Does the half-select current stay constant along the line?

An N × N crosspoint array of HfO₂ cells is being written at its far corner. Each selected line is driven from one end and has resistance r per cell pitch, including the pitch next to the driver. The selected cell draws a fixed current I_s. Unselected lines are held at half the write voltage at every cell. Count cells k = 1…N from the driver.

Step 1. The result

The current I_s crosses N pitches on each line. The half-selected cell at k draws I_h through k pitches.

Predict: what do the N − 1 half-selected cells add to the drop on one line?

They add r I_h (1 + 2 + … + (N−1)) = r I_h N(N−1)/2. The two lines together lose

D₀ = r[2N I_s + N(N−1) I_h].

Setting D₀ equal to the allowed drop V gives

I_h N² + (2I_s − I_h)N − V/r = 0.

N_max is the positive root rounded down. If the I_s term dominates, N ≈ V/(2r I_s). If the N² term dominates, N ≈ √(V/(r I_h)).

Step 2. Where the assumption enters

I_h was taken out of the sum as if every half-selected cell had the same voltage. Let u_k be the drop along one selected line from its driver to cell k. The half-selected cell there has its voltage reduced by u_k.

Predict: does this raise or lower the total drop?

Let g > 0 be the slope dI/dV of a cell at half bias. To first order in u_k, the cell draws

i_k = I_h − g u_k.

Less leakage flows, so the total drop falls.

Step 3. The first correction

On the right-hand side, use u_k from the constant-current model. Leakage from cell j shares min(j, k) pitches with the path to cell k, so

u_k = r[k I_s + k(2N−1−k) I_h/2].

Predict: with what weight does the missing current g u_k count at the far corner?

It would have crossed k pitches, so its weight is r k. The two lines are equivalent, and the correction is

D₁ = 2 r g Σ k u_k, summed from k = 1 to N − 1.

With Σk² = N(N−1)(2N−1)/6 and Σk³ = N²(N−1)²/4, this becomes

D₁ = g r² N(N−1)[I_s(2N−1)/3 + I_h(5N² − 5N + 2)/12].

The corrected drop is D = D₀ − D₁.

Step 4. Its size

Take I_s = 50 μA, I_h = 100 nA, r = 5 Ω and V = 0.2 V. The quadratic gives N_max = 306. For the slope, use an assumed g = 100 nA/V; the corrected numbers below belong to this model.

At N = 306:
D₀ = 199.7 mV
D₁ = 3.28 mV, or 1.64% of D₀

Predict: does the permitted array grow or shrink?

It grows, because D₁ frees part of the allowed drop. The corrected drop is 199.47 mV at N = 310 and 200.24 mV at N = 311. The limit therefore moves from 306 to 310 cells per line.

The constant-current drop D₀ is compared with the corrected drop D = D₀ − D₁ as N varies near the limit, with I_s = 50 μA, I_h = 100 nA, r = 5 Ω and the assumed g = 100 nA/V held fixed. The corrected curve lies lower throughout, so it meets the allowed drop of 200 mV at a larger N.

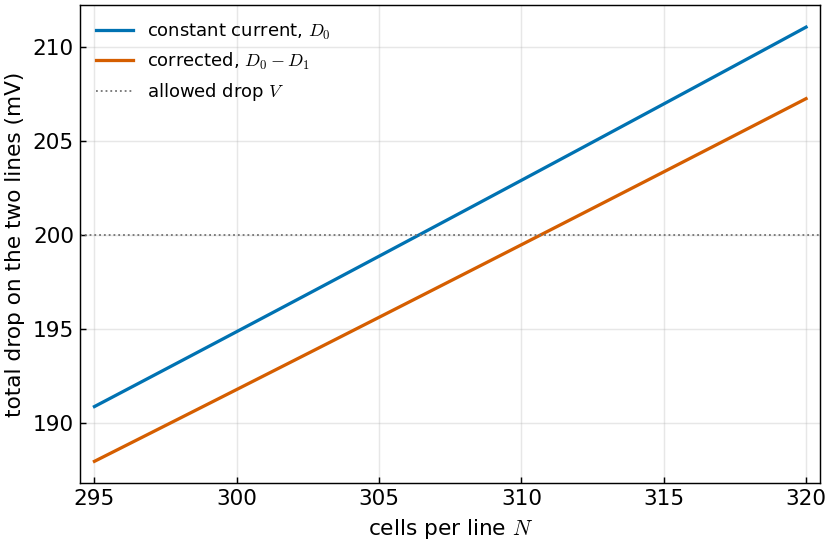

At fixed N, D₁ is proportional to g, so doubling the assumed slope doubles the correction. Within these premises, the constant-current formula overestimates the drop and gives a cautious array size.